\section{The melting limit of Ge condensation as an inverse problem}

In Ge condensation a SiGe layer on insulator is oxidised, silicon is consumed, and germanium accumulates in the remaining thickness. We infer the melting parameters of a model alloy from the onset of melting and use them to find where condensation at $1200\,^\circ$C has to stop.

\subsection*{Model}

Assume that neither the growing oxide nor the buried insulator takes up Ge, that the layer stays uniform, and that its atomic density is independent of composition. A layer of initial Ge fraction $x_0$ and thickness $H_0$ then has the fraction $x=x_0H_0/H$ at thickness $H$.

Solid and liquid are taken as ideal solutions at fixed pressure, without strain or interface energy, and liquid appears as soon as it lowers the Gibbs energy. Component $i=\mathrm{Si},\mathrm{Ge}$ has a melting point $T_i$ and a temperature-independent molar heat of fusion $L_i>0$. With $R$ the gas constant, melting it at absolute temperature $T$ changes the molar Gibbs energy by $L_i(1-T/T_i)=RT\ell_i$, where
\begin{equation}
\ell_i=\ln a_i=\frac{L_i}{R}\left(\frac1T-\frac1{T_i}\right).
\label{eq:ell}
\end{equation}
Forming a little liquid of Ge fraction $y$ from the solid therefore costs, per mole of liquid,
\begin{equation}
\Delta g=RT\left[y\ln\frac{a_{\mathrm{Ge}}\,y}{x}+(1-y)\ln\frac{a_{\mathrm{Si}}(1-y)}{1-x}\right].
\end{equation}
The minimum lies at $y=x/(a_{\mathrm{Ge}}S)$ and equals $-RT\ln S$, with $S=x/a_{\mathrm{Ge}}+(1-x)/a_{\mathrm{Si}}$. For $T_{\mathrm{Ge}}<T<T_{\mathrm{Si}}$ we have $a_{\mathrm{Ge}}<1<a_{\mathrm{Si}}$, so $S$ grows with $x$. Liquid forms once $S$ exceeds 1, which defines the solidus and the limiting thickness:
\begin{equation}
x_{\max}=\frac{1-1/a_{\mathrm{Si}}}{1/a_{\mathrm{Ge}}-1/a_{\mathrm{Si}}},\qquad
H_{\mathrm m}=\frac{x_0H_0}{x_{\max}}.
\label{eq:limit}
\end{equation}
From here on $x$ stands for $x_{\max}$ and $y=x/a_{\mathrm{Ge}}>x$ for the Ge fraction of the first liquid.

\subsection*{Data}

The following readings were made for this exercise. Three layers with $x_0=0.1$ and $H_0=100$~nm are oxidised, each at a fixed temperature, until liquid appears.

\begin{center}
\begin{tabular}{cccc}
\hline
Run $j$ & Temperature ($^\circ$C) & $H_{\mathrm m}$ (nm) & $y$\\
\hline
1 & 1100 & 19.9 & 0.78\\
2 & 1300 & 68.1 & 0.34\\
3 & 1200 & 33.2 & not recorded\\
\hline
\end{tabular}
\end{center}

Each $H_{\mathrm m}$ has a relative standard error $\epsilon=0.02$, and each $y$ an absolute standard error $\sigma_y=0.01$. These errors are independent and are propagated to first order; the temperatures and $x_0H_0$ are treated as error-free. Runs 1 and 2 determine the four parameters, and run 3 is held back as a check.

\subsection*{Inversion}

Run $j$ gives $x_j=x_0H_0/H_{\mathrm m,j}$. Since $S=1$ at the onset,
\begin{equation}
\ell_{\mathrm{Ge},j}=\ln\frac{x_j}{y_j},\qquad
\ell_{\mathrm{Si},j}=\ln\frac{1-x_j}{1-y_j}.
\label{eq:data}
\end{equation}
Let $u_j$ be the reciprocal absolute temperature of run $j$. By Eq.~\eqref{eq:ell}, $\ell_i$ is linear in $1/T$, and its slope and zero give
\begin{equation}
L_i=R\,\frac{\ell_{i,1}-\ell_{i,2}}{u_1-u_2},\qquad
\frac1{T_i}=u_1-\frac{R\,\ell_{i,1}}{L_i}.
\label{eq:inverse}
\end{equation}
The same line can be written as
\begin{equation}
\ell_i(T)=w_1\ell_{i,1}+w_2\ell_{i,2},\qquad
w_1(T)=\frac{1/T-u_2}{u_1-u_2},\qquad w_2=1-w_1.
\label{eq:line}
\end{equation}

\subsection*{Errors of the parameters}

With $h_j=\delta H_{\mathrm m,j}/H_{\mathrm m,j}=-\delta x_j/x_j$, Eq.~\eqref{eq:data} gives
\begin{equation}
\delta\ell_{\mathrm{Ge},j}=-h_j-\frac{\delta y_j}{y_j},\qquad
\delta\ell_{\mathrm{Si},j}=\frac{x_jh_j}{1-x_j}+\frac{\delta y_j}{1-y_j},
\label{eq:dl}
\end{equation}
whose variances are
\begin{equation}
s_{\mathrm{Ge},j}^2=\epsilon^2+\frac{\sigma_y^2}{y_j^2},\qquad
s_{\mathrm{Si},j}^2=\frac{x_j^2\epsilon^2}{(1-x_j)^2}+\frac{\sigma_y^2}{(1-y_j)^2}.
\end{equation}
Varying the parameters in Eq.~\eqref{eq:ell} at fixed $T$ gives
\begin{equation}
\delta\ell_i=\ell_i\,\frac{\delta L_i}{L_i}+\frac{L_i}{RT_i^2}\,\delta T_i .
\label{eq:par}
\end{equation}
At $T=T_i$ the first term vanishes, so $\delta T_i$ follows from the shift of the line \eqref{eq:line} there, while $\delta L_i$ follows from Eq.~\eqref{eq:inverse}. Because the runs are independent,
\begin{equation}
\sigma_{L_i}=\frac{R\sqrt{s_{i,1}^2+s_{i,2}^2}}{u_1-u_2},\qquad
\sigma_{T_i}=\frac{RT_i^2}{L_i}\sqrt{\sum_{j=1}^2 w_j(T_i)^2s_{i,j}^2}.
\end{equation}
The parameters of the model alloy are thus:

\begin{center}
\begin{tabular}{ccc}
\hline
Component & $L_i$ (kJ/mol) & $T_i$ (K)\\
\hline
Si & $50.2\pm4.7$ & $1686\pm15$\\
Ge & $35.9\pm3.8$ & $1205\pm21$\\
\hline
\end{tabular}
\end{center}

All three runs lie between the two melting points, as Eq.~\eqref{eq:limit} requires.

\subsection*{The limit and its error}

Differentiating $S=1$ and using $1/a_{\mathrm{Ge}}-1/a_{\mathrm{Si}}=(y-x)/[x(1-x)]$ yields
\begin{equation}
\frac{\delta H_{\mathrm m}}{H_{\mathrm m}}=-\frac{\delta x}{x}
=-\frac{1-x}{y-x}\left[y\,\delta\ell_{\mathrm{Ge}}+(1-y)\,\delta\ell_{\mathrm{Si}}\right].
\label{eq:dH}
\end{equation}
Inserting Eqs.~\eqref{eq:line} and \eqref{eq:dl} expresses this through the independent readings:
\begin{equation}
\frac{\delta H_{\mathrm m}}{H_{\mathrm m}}
=\frac{1-x}{y-x}\sum_{j=1}^2 w_j\left[\frac{y-x_j}{1-x_j}\,h_j+\frac{y-y_j}{y_j(1-y_j)}\,\delta y_j\right].
\label{eq:final}
\end{equation}
At $1200\,^\circ$C the model gives $x=0.305$ and $y=0.586$. The coefficients of $h_1$, $h_2$, $\delta y_1$ and $\delta y_2$ are $0.19$, $0.68$, $-1.31$ and $1.45$. Adding the four contributions in quadrature gives a relative error of 2.4\%, so condensation must stop before the layer thins to
\begin{equation}
H_{\mathrm m}=(32.8\pm0.8)\ \mathrm{nm}.
\end{equation}
Run 3 agrees with this prediction within one standard error. The four parameters come from shared readings and have correlated errors: treating them as independent in Eqs.~\eqref{eq:par} and \eqref{eq:dH} would overstate the error as 15\%.

Finally, a change of temperature gives $\delta\ell_i=-L_i\,\delta T/(RT^2)$, and Eq.~\eqref{eq:dH} becomes
\begin{equation}
\frac{d\ln x_{\max}}{dT}=-\frac{1-x}{y-x}\,\frac{yL_{\mathrm{Ge}}+(1-y)L_{\mathrm{Si}}}{RT^2}<0.
\end{equation}
A target composition therefore sets an upper limit on temperature. Its error is the relative error from Eq.~\eqref{eq:final}, evaluated at that temperature, divided by the magnitude of this slope. A Ge fraction of 0.4, reached at $H=25$~nm, lies beyond the solidus at $1200\,^\circ$C. For the model layer to stay solid, the oxidation must end below the root of $x_{\max}(T)=0.4$, which is $(1149\pm4)\,^\circ$C.

Temperature is varied between the two melting points in the figure, which shows the solidus $x_{\max}$ and the Ge fraction $y$ of the first liquid, with $L_i$ and $T_i$ fixed at their inferred values. Both curves pass through the data of runs 1 and 2 by construction, whereas run 3 checks the solidus independently. The layer is fully solid only below the solidus, which falls with rising temperature and crosses the target fraction of 0.4 at $1149\,^\circ$C.

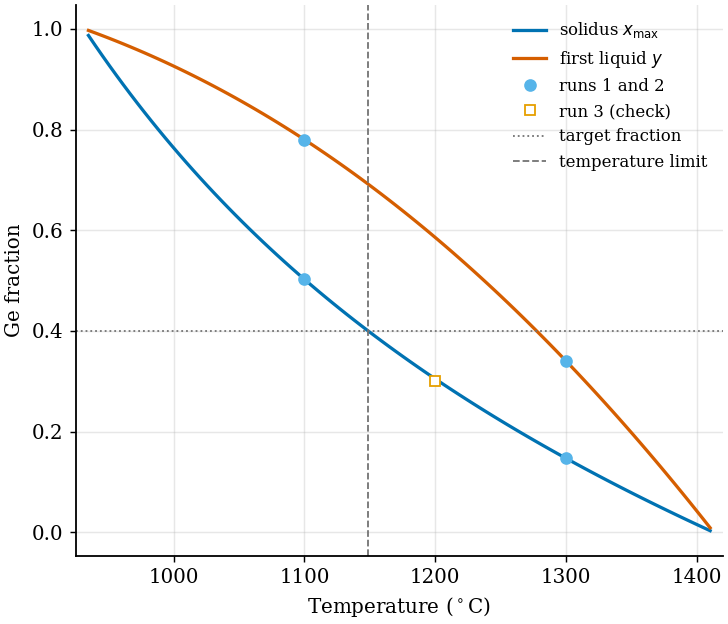

